# Attempt-frequency anomaly where coherent reversal gives way to a wall

**Lecturer:** Take a model strip in the CoFeB setting, of length $L$ and cross-section $S$, with free ends. Its magnetization turns in one fixed plane, at an angle $\varphi(x)$ from the easy axis. With exchange stiffness $A$ and a local effective anisotropy $K$, the energy is

$$E=S\int_0^L\left[A\varphi'^2+K\sin^2\varphi\right]dx .$$

The well is $\varphi=0$. The uniform turn $\varphi=\pi/2$ costs $KSL$, so set $\Delta=KSL/k_BT$. The motion is overdamped, with drag $\zeta$ per volume and thermal white noise obeying the fluctuation–dissipation relation:

$$\zeta\,\partial_t\varphi=2\left(A\,\partial_x^2\varphi-K\sin\varphi\cos\varphi\right)+\text{noise}.$$

A small uniform departure from $\pi/2$ grows at the rate $\kappa$, where $\zeta\kappa/2=K$. I write the escape rate through this one saddle, hence for one sense of rotation, as

$$k=\frac{\kappa}{2\pi}\,C\,e^{-\Delta}.$$

The claim has two parts. Let $L_c=\pi\sqrt{A/K}$. In the harmonic approximation, $C$ diverges as $(1-L/L_c)^{-1/2}$ when $L$ rises to $L_c$. With the quartic energy of the soft mode kept, $C$ at $L_c$ is finite and grows as $\Delta^{1/4}$ for large $\Delta$.

**Student:** Why should a uniform barrier know about a wall at all?

**Lecturer:** Because the barrier state has neighbours that are not uniform. Their stiffness sets how wide the pass is, and $C$ measures that width relative to the well. I will show it twice.

## First derivation: normal modes and probability flux

**Lecturer:** Near the barrier write $\varphi=\pi/2+\eta$, with

$$\eta=y_0+\sum_{n\ge1}y_n\cos\frac{n\pi x}{L}.$$

These cosines satisfy the free-end condition $\eta'=0$. Since $\sin^2\varphi=\cos^2\eta=1-\eta^2+\eta^4/3-\dots$, the quadratic energy is

$$\frac{E}{k_BT}=\Delta-\Delta y_0^2+\frac{\Delta}{2}\sum_{n\ge1}\mu_ny_n^2,\qquad \mu_n=n^2\frac{L_c^2}{L^2}-1 .$$

In the well, the same expansion about $\varphi=0$ gives

$$\frac{E}{k_BT}=\Delta y_0^2+\frac{\Delta}{2}\sum_{n\ge1}\nu_ny_n^2,\qquad \nu_n=n^2\frac{L_c^2}{L^2}+1 .$$

For $L<L_c$ every $\mu_n$ is positive, so $y_0$ is the one unstable direction. The stiffness $\mu_1$ vanishes at $L_c$.

**Student:** A vanishing stiffness makes a Gaussian integral blow up. That is not yet a rate.

**Lecturer:** Then compute the flux. Let $U=E/k_BT$ and keep a general energy $V(y_1)$ for the soft mode:

$$U=\Delta-\Delta y_0^2+V(y_1)+\frac{\Delta}{2}\sum_{n\ge2}\mu_ny_n^2 .$$

The uniform mode diffuses with $D_0=k_BT/(\zeta SL)$, so $\kappa=2\Delta D_0$. Look for a stationary density $\rho=h(y_0)e^{-U}/Z_0$. Here $Z_0$ is the well's partition integral, $h\to1$ on the well side, taken as negative $y_0$, and $h\to0$ beyond the barrier. The current along $y_0$ is

$$J_0=-\frac{D_0}{Z_0}e^{-U}h'(y_0),$$

and the currents along the other modes vanish. Stationarity requires $e^{\Delta y_0^2}h'$ to be constant. With the two limits on $h$ this gives

$$h'=-\sqrt{\frac{\Delta}{\pi}}\;e^{-\Delta y_0^2}.$$

Integrate $J_0$ over all transverse modes. With $I=\int e^{-V(y_1)}dy_1$,

$$k=\frac{D_0}{Z_0}\sqrt{\frac{\Delta}{\pi}}\,e^{-\Delta}\,I\prod_{n\ge2}\sqrt{\frac{2\pi}{\Delta\mu_n}},\qquad
Z_0=\sqrt{\frac{\pi}{\Delta}}\prod_{n\ge1}\sqrt{\frac{2\pi}{\Delta\nu_n}} .$$

Dividing and using $D_0\Delta/\pi=\kappa/2\pi$,

$$C=I\sqrt{\frac{\Delta\nu_1}{2\pi}}\prod_{n\ge2}\sqrt{\frac{\nu_n}{\mu_n}} .$$

**Student:** Now the harmonic case, please. An infinite product could hide another divergence.

**Lecturer:** For $V=\Delta\mu_1y_1^2/2$ we have $I=\sqrt{2\pi/(\Delta\mu_1)}$. Put $\ell=L\sqrt{K/A}=\pi L/L_c$. Euler's products for sine and hyperbolic sine give

$$C_{\rm h}=\prod_{n\ge1}\sqrt{\frac{1+\ell^2/(n\pi)^2}{1-\ell^2/(n\pi)^2}}=\sqrt{\frac{\sinh\ell}{\sin\ell}} .$$

For $0<\ell<\pi$ this is finite. Near the upper end, $\sin\ell=\sin(\pi-\ell)\simeq\pi(1-L/L_c)$, so

$$C_{\rm h}\simeq\sqrt{\frac{\sinh\pi}{\pi}}\left(1-\frac{L}{L_c}\right)^{-1/2}.$$

That is the first part of the claim. As $L\to0$, $C_{\rm h}\to1$, which is the value for coherent rotation alone. So $C$ is the enhancement over that value.

**Student:** An infinite rate at a finite barrier is absurd. What did we throw away?

**Lecturer:** The quartic energy. It is $(\Delta/3)\langle\eta^4\rangle$, where the brackets average over the strip. Since $\langle\cos^4(\pi x/L)\rangle=3/8$, the soft mode has

$$V(y_1)=\Delta\left(\frac{\mu_1}{2}y_1^2+\frac{1}{8}y_1^4\right).$$

The quartic coefficient is positive, so the integral converges at $\mu_1=0$. Put $u=\Delta y_1^4/8$:

$$I_c=\int_{-\infty}^{\infty}e^{-\Delta y^4/8}dy=\frac{\Gamma(1/4)}{2}\left(\frac{8}{\Delta}\right)^{1/4}.$$

**Student:** You kept one quartic term. The modes also mix through $\eta^4$.

**Lecturer:** Count powers at $L_c$. The soft mode spreads as $y_1\sim\Delta^{-1/4}$, and the other modes as $\Delta^{-1/2}$.

- The term $\Delta y_1^4$ is of order one, so it stays.
- Terms $\Delta y_1^2y_my_n$ with $m,n\ne1$ are of order $\Delta^{-1/2}$.
- The term $\Delta y_1^3y_3$ is of order $\Delta^{-1/4}$. It is odd in $y_3$, so its first contribution to the integral is its square, of order $\Delta^{-1/2}$.
- The sixth-order term $\Delta y_1^6$ is of order $\Delta^{-1/2}$.

The average of $\cos^3(\pi x/L)$ is zero, so no term $y_1^3y_0$ appears. The remaining corrections vanish as $\Delta\to\infty$, and the sum over stiff modes converges because their variances fall as $1/n^2$.

At $L_c$, $\Delta\nu_1/(2\pi)=\Delta/\pi$. The other factors are

$$\prod_{n\ge2}\frac{n^2+1}{n^2-1}=\frac{\sinh\pi}{\pi},$$

because $\prod_{n\ge2}(1+n^{-2})=\sinh\pi/(2\pi)$ and $\prod_{n\ge2}(1-n^{-2})=1/2$. Therefore

$$C_c=I_c\sqrt{\frac{\Delta}{\pi}}\sqrt{\frac{\sinh\pi}{\pi}}
=c\,\Delta^{1/4},\qquad
c=\frac{8^{1/4}\,\Gamma(1/4)\sqrt{\sinh\pi}}{2\pi}.$$

The coefficient is $c=$ 3.30. That is the second part.

## Second derivation: end angle and shooting

**Student:** You could have built the answer into the choice of modes. Can you get it without them?

**Lecturer:** Yes. I take Langer's relation between the decay rate and the analytically continued free energy $F$,

$$k=\frac{\kappa}{\pi k_BT}\,|\operatorname{Im}F| .$$

Its premises are a metastable well, weak noise and one unstable direction at the barrier. Rotating that direction onto the imaginary axis gives the barrier contribution to the partition integral the magnitude $|Z_s|e^{-\Delta}$, of which half enters the imaginary part. Hence $|\operatorname{Im}F|=k_BT\,|Z_s|e^{-\Delta}/(2Z_0)$, and $C=|Z_s|/Z_0$.

Measure length as $s=x\sqrt{K/A}$, so $0\le s\le\ell$, and set $\sigma=S\sqrt{AK}/k_BT=\Delta/\ell$. Near the barrier,

$$\frac{E}{k_BT}=\Delta+\sigma\int_0^\ell\left(\eta_s^2-\sin^2\eta\right)ds .$$

Fix the end angle $\eta(0)=a$, integrate over the rest of the profile, and integrate over $a$ last.

**Student:** The rest is still an infinite number of variables.

**Lecturer:** The Gelfand–Yaglom theorem reduces their Gaussian integral to an initial-value problem. Start at the free end with value 1 and slope 0, solve the linearized equation, and read off the value at the fixed end. In the well, the equation $u''=u$ gives $\cosh\ell$. At the barrier, $u''=-u$ gives $\cos\ell$. With common normalization, the ratio of the two fluctuation integrals, barrier to well, is $\sqrt{\cosh\ell/|\cos\ell|}$.

For $\pi/2<\ell<3\pi/2$ the problem with $a$ fixed has one unstable direction, since its eigenvalues are $(n+1/2)^2\pi^2/\ell^2-1$ with integer $n\ge0$. That is the direction being rotated. The end angle $a$ is left as an ordinary real variable.

**Student:** So what is the energy cost of $a$?

**Lecturer:** Let $W(a)$ be the stationary energy above the reference state, in units of $k_BT$. Varying the end gives $dW/da=-2\sigma\eta_s(0)$. In the well the profile is $a\cosh(\ell-s)/\cosh\ell$, and at the barrier its linear form is $a\cos(\ell-s)/\cos\ell$. Thus

$$W_{\rm well}=\sigma a^2\tanh\ell,\qquad W_{\rm barrier}=-\sigma a^2\tan\ell .$$

For $\pi/2<\ell<\pi$ the second energy is positive. The two Gaussian integrals over $a$ give

$$C_{\rm h}=\sqrt{\frac{\cosh\ell}{|\cos\ell|}}\sqrt{\frac{\tanh\ell}{-\tan\ell}}=\sqrt{\frac{\sinh\ell}{\sin\ell}} .$$

With $\delta=\pi-\ell=\pi(1-L/L_c)$, $\sin\ell=\sin\delta\simeq\delta$, so the inverse square root follows without a mode product.

**Student:** And the cutoff? You promised no cosine mode.

**Lecturer:** Use the nonlinear profile. Stationarity gives $\eta_{ss}=-\sin\eta\cos\eta$, which is a pendulum equation with $s$ in the place of time. Start at the free end with amplitude $b$ and zero slope, and let $\tau=\ell-s$. The first integral is

$$\eta_\tau^2=\sin^2b-\sin^2\eta .$$

Substituting $\sin\eta=\sin b\sin\psi$, the distance for a swing from $b$ to $-b$ is

$$T(b)=\int_{-\pi/2}^{\pi/2}\frac{d\psi}{\sqrt{1-\sin^2b\,\sin^2\psi}}
=\pi\left(1+\frac{b^2}{4}+\dots\right).$$

The strip ends a distance $T-\ell\simeq\delta+\pi b^2/4$ before that turning point. There $\eta_{\tau\tau}\simeq b$, so at the fixed end $\eta_\tau\simeq-b(T-\ell)$ and $a\simeq-b$. Changing back from $\tau$ to $s$,

$$\eta_s(0)\simeq-a\left(\delta+\frac{\pi a^2}{4}\right),\qquad
W(a)\simeq\sigma\left(\delta a^2+\frac{\pi}{8}a^4\right).$$

At $L_c$, $\delta=0$ and $\sigma=\Delta/\pi$, so $W=\Delta a^4/8$. The end angle spreads as $\Delta^{-1/4}$. Corrections to $W$ and to the fluctuation integral are then of relative order $a^2\sim\Delta^{-1/2}$.

Substituting $v=\Delta a^4/8$ in the barrier integral gives $\Gamma(1/4)(8/\Delta)^{1/4}/2$. The well integral is $\pi/\sqrt{\Delta\tanh\pi}$. Since $|\cos\pi|=1$,

$$C_c=\sqrt{\cosh\pi}\;\frac{\Gamma(1/4)(8/\Delta)^{1/4}/2}{\pi/\sqrt{\Delta\tanh\pi}}
=\frac{8^{1/4}\Gamma(1/4)\sqrt{\sinh\pi}}{2\pi}\,\Delta^{1/4}.$$

The power and the coefficient both agree with the first derivation.

## Through the length sweep

**Student:** Put lengths on it. Does a sweep from 20 to 35 nm meet the anomaly?

**Lecturer:** For this model strip it does. I assume $A=$ 10⁻¹¹ J/m, $K=$ 1.25 × 10⁵ J/m³, width 15 nm and thickness 4 nm, at a given temperature of 300 K. Then $L_c=$ 28.1 nm, and $\Delta=$ 50.9 at that length. These results belong to the model, not to a measured alloy.

Below $L_c$ the soft-mode integral has a closed form. With $z=\Delta\mu_1^2/4$ and the modified Bessel function $K_{1/4}$,

$$C=C_{\rm h}\sqrt{\frac{2z}{\pi}}\;e^{z}K_{1/4}(z).$$

This keeps the quartic term of the soft mode and treats the other modes harmonically.

| $L$ (nm) | $1-L/L_c$ | $C_{\rm h}$ | $C$ |
|---|---|---|---|
| 20 | 0.288 | 2.42 | 2.40 |
| 24 | 0.146 | 4.06 | 3.86 |
| 27 | 0.0391 | 9.13 | 6.67 |
| 28 | 0.00353 | 32.1 | 8.57 |
| 28.1 | 0 | diverges | 8.81 |

**Student:** Where does the harmonic formula hand over to the quartic one?

**Lecturer:** Compare the two terms of $V$ at the quartic spread $y_1\sim\Delta^{-1/4}$. They are comparable when $\mu_1\sim\Delta^{-1/2}$. Since $1-L/L_c\simeq\mu_1/2$ near $L_c$, putting this scale into the harmonic law returns $\Delta^{1/4}$. Setting $\mu_1=\Delta^{-1/2}$, with $\Delta$ taken at $L_c$, places the crossover scale 1.78 nm below $L_c$.

This handover from the harmonic to the quartic formula shows when $C_{\rm h}$ and $C$ are plotted against $1-L/L_c$ on logarithmic axes, with the strip's cross-section, $A$, $K$ and the temperature of 300 K held fixed. Towards the left the length approaches $L_c$: the harmonic curve keeps rising as a straight line, the inverse square root, while $C$ bends away from it around the crossover scale and levels off at $C_c=$ 8.81.

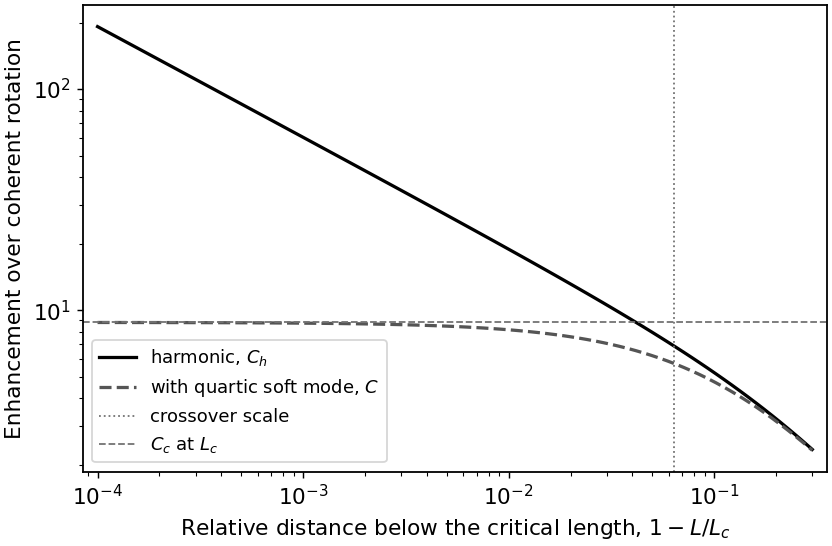

**Student:** And for retention? A prefactor sounds harmless beside an exponential.

**Lecturer:** Write $Ce^{-\Delta}=e^{-(\Delta-\ln C)}$. At $L_c$ the enhancement acts on the rate like a barrier lower by $\ln C_c=$ 2.18 in units of $k_BT$. If the cross-section doubles at fixed $L_c$ and temperature, $\Delta$ doubles and $C_c$ grows by the factor 1.19.

**Student:** What about the far end of the sweep?

**Lecturer:** There $\mu_1<0$, so the uniform turn has a second unstable direction and is no longer the saddle. Just above $L_c$, $V$ has minima at $y_1^2=-2\mu_1$, lower than the uniform turn by $\Delta\mu_1^2/2$. They are two nonuniform saddles with opposite tilts, the start of wall-like reversal. The harmonic law for $C_{\rm h}$ belongs to the side $L<L_c$.

## What each route assumes

**Student:** Then which assumptions could sink both derivations together?

**Lecturer:** Both use the same energy: a fixed plane of rotation, local anisotropy, uniform $A$, $K$ and $S$, and free ends. Both take $\Delta$ large and keep the leading term. Both use the overdamped equation of motion for $\kappa$.

The first route further assumes white noise obeying the fluctuation–dissipation relation, and a stationary flux from the well to an absorbing far side. It derives the rate from that flux. Its leading energy separates into modes, which the power count justifies at $L_c$.

The second route assumes Langer's free-energy relation, including its use at $L_c$ with the soft coordinate integrated in full. It also uses the Gelfand–Yaglom theorem for the Gaussian fluctuations. It needs neither a separable flux problem nor a mode expansion of the profile: the divergence comes from an initial-value problem, and the cutoff from the amplitude dependence of a pendulum's swing.